\section*{Notes on the spin scaling of the high-density logarithm}

A uniform electron gas with a rigid neutralising background has spin densities $n_\uparrow,n_\downarrow$, total density $n$ and polarisation $\zeta=(n_\uparrow-n_\downarrow)/n$, with $0\le\zeta\le1$. Its correlation energy per electron, for $r_s\to0$ at fixed $\zeta$, is
\begin{equation}
\varepsilon_c=\lambda_0(\zeta)\ln r_s+O(1),
\label{def}
\end{equation}
and with $a=(1+\zeta)^{1/3}$, $b=(1-\zeta)^{1/3}$ the coefficient obeys
\begin{equation}
\frac{\lambda_0(\zeta)}{\lambda_0(0)}=\frac12+
\frac{ab(a+b)-a^3\ln(1+b/a)-b^3\ln(1+a/b)}{4(1-\ln2)} .
\label{result}
\end{equation}
At $\zeta=1$ the limit $b\to0$ is meant. The notes below take this statement phrase by phrase. A model with one oscillator per spin shows how it arises.

\paragraph{On the units.}
The electrons have an isotropic parabolic band of mass $m^*$ in a medium of relative permittivity $\epsilon_r$. Units are $\hbar=m^*=e^2/(4\pi\epsilon_0\epsilon_r)=1$, so energies are in effective hartrees and $r_s=(3/4\pi n)^{1/3}$ is in effective Bohr radii. The Fermi wavenumbers are $k_\uparrow=ak_F$ and $k_\downarrow=bk_F$, where
\begin{equation}
k_F=(9\pi/4)^{1/3}/r_s,\qquad n=k_F^3/(3\pi^2),\qquad n_\sigma=k_\sigma^3/(6\pi^2).
\end{equation}

\paragraph{On ``$\ln r_s$''.}
By the analysis of Gell-Mann and Brueckner, the logarithm is that of the ring diagrams. With $v_q=4\pi/q^2$ and the density response $\chi=\chi_\uparrow+\chi_\downarrow$, taken positive on the imaginary frequency axis, the ring energy per volume is
\begin{equation}
\frac{E}{V}=\frac12\int\!\frac{d^3q}{(2\pi)^3}\int_{-\infty}^{\infty}\!\frac{d\omega}{2\pi}
\left[\ln(1+v_q\chi)-v_q\chi\right].
\label{ring}
\end{equation}
For $q\ll k_F$ the response depends on $u=\omega/q$ alone and is of order $k_F$. Hence $v_q\chi$ becomes small once $q\gg\sqrt{k_F}$. Between these two scales the bracket is $-(v_q\chi)^2/2$, which gives
\begin{equation}
\frac{E}{V}\simeq-\frac1\pi\int\frac{dq}{q}\int_{-\infty}^{\infty}du\,\chi(u)^2 .
\end{equation}
The $q$ integral from $\sqrt{k_F}$ to $k_F$ is $\frac12\ln k_F=-\frac12\ln r_s+\text{const}$. Below this window the energy per electron depends on $q/\sqrt{k_F}$ alone, and above it on $q/k_F$ alone, so both ends add constants. Therefore
\begin{equation}
\lambda_0=\frac{1}{2\pi n}\int_{-\infty}^{\infty}du\,\left[\chi_\uparrow(u)+\chi_\downarrow(u)\right]^2 .
\label{lam}
\end{equation}
The square contains a cross term between the spins.

\paragraph{On ``$a$ and $b$'': a sphere becomes a line.}
At small $q$ an electron on the Fermi surface responds with the frequency $sq$, where $s=k_\sigma\mu$ and $\mu$ is the cosine of its angle to $\mathbf q$. The Lindhard response is then
\begin{equation}
\chi_\sigma(u)=\frac{k_\sigma}{2\pi^2}\int_0^1 d\mu\,\frac{(k_\sigma\mu)^2}{u^2+(k_\sigma\mu)^2}
=\frac1{2\pi^2}\int_0^{k_\sigma}ds\,\frac{s^2}{u^2+s^2}.
\label{line}
\end{equation}
In the variable $s$ both spins have the same uniform weight. Polarisation moves the upper limits and nothing else. Two velocities $s$ and $t$ enter \eqref{lam} through
\begin{equation}
\int_{-\infty}^{\infty}du\,\frac{s^2t^2}{(u^2+s^2)(u^2+t^2)}=\frac{\pi st}{s+t}.
\label{kernel}
\end{equation}

\paragraph{The smallest model: one oscillator per spin.}
Replace the line of velocities of each spin by a single velocity $c_\sigma$:
\begin{equation}
\chi_\sigma=\frac{k_\sigma}{2\pi^2}\,\frac{c_\sigma^2q^2}{\omega^2+c_\sigma^2q^2},\qquad c_\sigma=\frac{k_\sigma}{\sqrt3}.
\label{single}
\end{equation}
The prefactor keeps the static limit of \eqref{line}. The value of $c_\sigma$ keeps the high-frequency limit $n_\sigma q^2/\omega^2$, because the mean of $s^2$ over the line is $k_\sigma^2/3$. The model uses \eqref{single} for all $q$ up to an assumed cut-off $k_F$.

At each $q$ there are two oscillators with bare frequencies $w_\sigma=c_\sigma q$, coupled by the Coulomb interaction. With $p_\sigma^2=4\pi n_\sigma$ their squared frequencies $\Omega_\pm^2$ are the eigenvalues of
\begin{equation}
K=\begin{pmatrix} w_\uparrow^2+p_\uparrow^2 & p_\uparrow p_\downarrow\\ p_\uparrow p_\downarrow & w_\downarrow^2+p_\downarrow^2\end{pmatrix},
\end{equation}
since
\begin{equation}
1+v_q\chi=\frac{\det(K+\omega^2)}{(\omega^2+w_\uparrow^2)(\omega^2+w_\downarrow^2)} .
\end{equation}
The frequency integral in \eqref{ring}, including its factor $\frac12$, is a shift of zero-point energy:
\begin{equation}
e(q)=\frac12\left[\Omega_++\Omega_--\sum_\sigma\left(w_\sigma+\frac{p_\sigma^2}{2w_\sigma}\right)\right].
\label{zero}
\end{equation}
The two roots need not be found separately, because $(\Omega_++\Omega_-)^2=\operatorname{tr}K+2\sqrt{\det K}$. This gives the closed form
\begin{equation}
\Omega_++\Omega_-=\left[\sum_\sigma(w_\sigma^2+p_\sigma^2)+2\sqrt{w_\uparrow^2w_\downarrow^2+p_\uparrow^2w_\downarrow^2+p_\downarrow^2w_\uparrow^2}\right]^{1/2}.
\end{equation}

\paragraph{The logarithm of the model.}
Put $q=\sqrt{k_F}\,x$. Then $w_\sigma$ and $p_\sigma$ are both proportional to $k_F^{3/2}$, and $e(q)=k_F^{3/2}\hat e(x)$. In $\hat e$ the scaled quantities are $w_\uparrow=ax/\sqrt3$ and $p_\uparrow^2=2a^3/(3\pi)$, and likewise with $b$ for spin down. The energy per electron is
\begin{equation}
\varepsilon=\frac32\int_0^{X}dx\,x^2\hat e(x),\qquad X=\sqrt{k_F}\propto r_s^{-1/2}.
\end{equation}
Its slope is known in closed form at every $r_s$:
\begin{equation}
\frac{d\varepsilon}{d\ln r_s}=-\frac34X^3\hat e(X).
\label{slope}
\end{equation}
For large $x$ the second-order term of \eqref{zero} is
\begin{equation}
\hat e\simeq-\frac18\sum_{\sigma\sigma'}\frac{p_\sigma^2p_{\sigma'}^2}{w_\sigma w_{\sigma'}(w_\sigma+w_{\sigma'})}.
\end{equation}
Inserting the scaled quantities, and using $a^3+b^3=2$ for the two equal-spin terms, gives the model's coefficient
\begin{equation}
\lambda_{\rm mod}(\zeta)=\frac{\sqrt3}{4\pi^2}\left[\frac12+\frac{a^2b^2}{a+b}\right].
\label{model}
\end{equation}
The bracket equals 1 at $\zeta=0$, so it is the spin-scaling function of the model. The equal-spin terms supply the constant $\frac12$, and all dependence on $\zeta$ sits in the cross term. At $\zeta=1$ the spin-down oscillator is absent and $\frac12$ remains.

\paragraph{On the logarithms in the result.}
For the gas, each spin has the full line \eqref{line}. Equations \eqref{lam} and \eqref{kernel} then give
\begin{equation}
\lambda_0=\frac{3}{8\pi^2}\left[J(a,a)+J(b,b)+2J(a,b)\right],\quad
J(a,b)=\int_0^a\!ds\int_0^b\!dt\,\frac{st}{s+t}.
\end{equation}
The inner integral is $bs-s^2\ln(1+b/s)$. Integrating the second term by parts leaves
\begin{equation}
J(a,b)=\frac13\left[ab(a+b)-a^3\ln(1+b/a)-b^3\ln(1+a/b)\right].
\label{J}
\end{equation}
In particular $J(a,a)=\frac23(1-\ln2)a^3$, so the equal-spin terms again add up to a constant. At $\zeta=0$ the sum is $\frac83(1-\ln2)$ and
\begin{equation}
\lambda_0(0)=\frac{1-\ln2}{\pi^2}.
\end{equation}
Division by this value gives \eqref{result}. The logarithms come from spreading the velocities over the two lines.

\paragraph{On the spin stiffness.}
The correlation spin stiffness is $\alpha_c=\partial^2\varepsilon_c/\partial\zeta^2$ at $\zeta=0$. Because $a^3+b^3=2$, the numerator in \eqref{result} can be written as
\begin{equation}
ab(a+b)-2\ln(a+b)+\frac{(1+\zeta)\ln(1+\zeta)+(1-\zeta)\ln(1-\zeta)}{3}.
\end{equation}
To second order the three parts are $2-\frac89\zeta^2$, $-2\ln2+\frac29\zeta^2$ and $\frac13\zeta^2$. Their sum is $2(1-\ln2)-\frac13\zeta^2$. The ratio \eqref{result} therefore has curvature $-1/[6(1-\ln2)]$, and the logarithmic term of the stiffness is
\begin{equation}
\alpha_c^{\log}=-\frac{1}{6\pi^2}\ln r_s .
\label{stiff}
\end{equation}
It is positive for $r_s<1$, so there this term opposes a small polarisation.

\paragraph{On the approach to one half.}
Near $\zeta=1$ expand the numerator in $b$. The terms linear in $b$, namely $a^2b$ and $-a^3(b/a)$, cancel. What remains is $\frac32ab^2+O(b^3|\ln b|)$. With $b^2=(1-\zeta)^{2/3}$ and $a\to2^{1/3}$,
\begin{equation}
\frac{\lambda_0(\zeta)}{\lambda_0(0)}-\frac12\simeq\frac{3\cdot2^{1/3}}{8(1-\ln2)}(1-\zeta)^{2/3}.
\end{equation}
The model has the same power, with prefactor $2^{1/3}$.

\paragraph{Model and gas side by side.}
The scaling functions are

\begin{center}
\begin{tabular}{ccc}
$\zeta$ & gas, \eqref{result} & model, \eqref{model}\\ \hline
1/4 & 0.9828 & 0.9824\\
1/2 & 0.9274 & 0.9259\\
3/4 & 0.8176 & 0.8141\\
9/10 & 0.6989 & 0.6941
\end{tabular}
\end{center}

In all four rows the model lies below the gas. Its curvature at $\zeta=0$ is $-5/9$, or −0.556, against −0.543 for the gas. The prefactor of the $(1-\zeta)^{2/3}$ law is 1.26 in the model and 1.54 in the gas. The absolute coefficients at $\zeta=0$ are 0.0439 and 0.0311 effective hartrees. The end values and the power thus follow from the cross term of two oscillators, whereas the function between the ends needs the line of velocities.

The plot below shows both scaling functions against $\zeta$, each divided by its own value at $\zeta=0$, with the constant equal-spin part marked. The two curves nearly coincide, and their height above the marked line is the cross term between the spins. More than half of the fall from 1 to $\frac12$ takes place beyond $\zeta=3/4$.

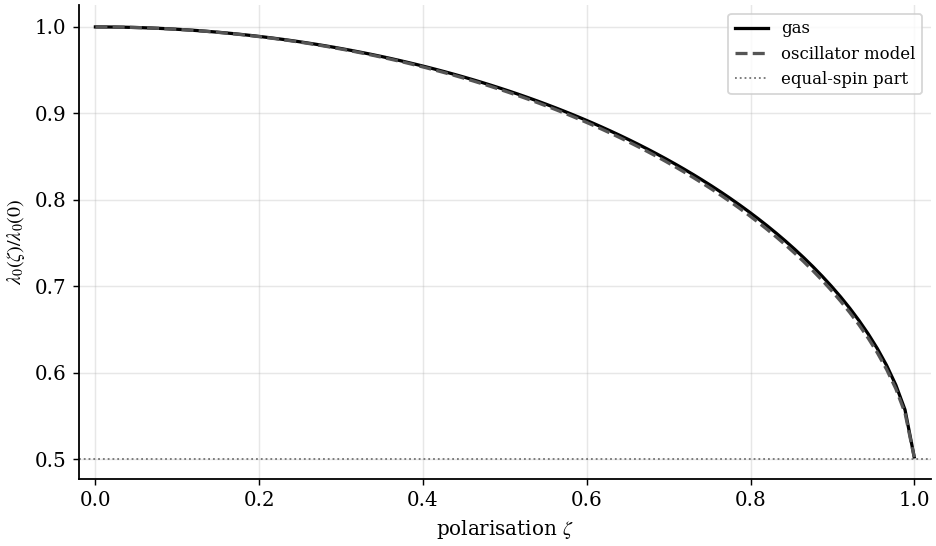

\paragraph{Numbers for a doped semiconductor layer.}
Take a model bulk-like n-type layer with one isotropic conduction valley, an assumed mass of 0.07 free-electron masses, an assumed relative permittivity of 13 and an assumed electron density of 10¹⁹ cm$^{-3}$. The donors are replaced by the uniform background. The effective Bohr radius is 9.83 nm and the effective hartree is 11.3 meV, which gives $r_s$ = 0.293.

Equation \eqref{stiff} gives a logarithmic stiffness term of 0.234 meV per electron. The oscillator model, with its coefficient $\frac59\,\sqrt3/(4\pi^2)$ in place of $1/(6\pi^2)$, gives 0.337 meV. At this density and $\zeta=0$ the closed slope \eqref{slope} of the model is 0.0401 effective hartrees, below its high-density limit of 0.0439.

The term \eqref{stiff} by itself depends on the length unit chosen inside the logarithm, and a change of that unit is absorbed by the $O(1)$ term. The difference between two densities is free of this choice. Doubling $n$ at fixed $m^*$ and $\epsilon_r$ lowers $\ln r_s$ by $\frac13\ln2$ and raises the logarithmic stiffness term by $\ln2/(18\pi^2)$ effective hartrees, here 0.0440 meV.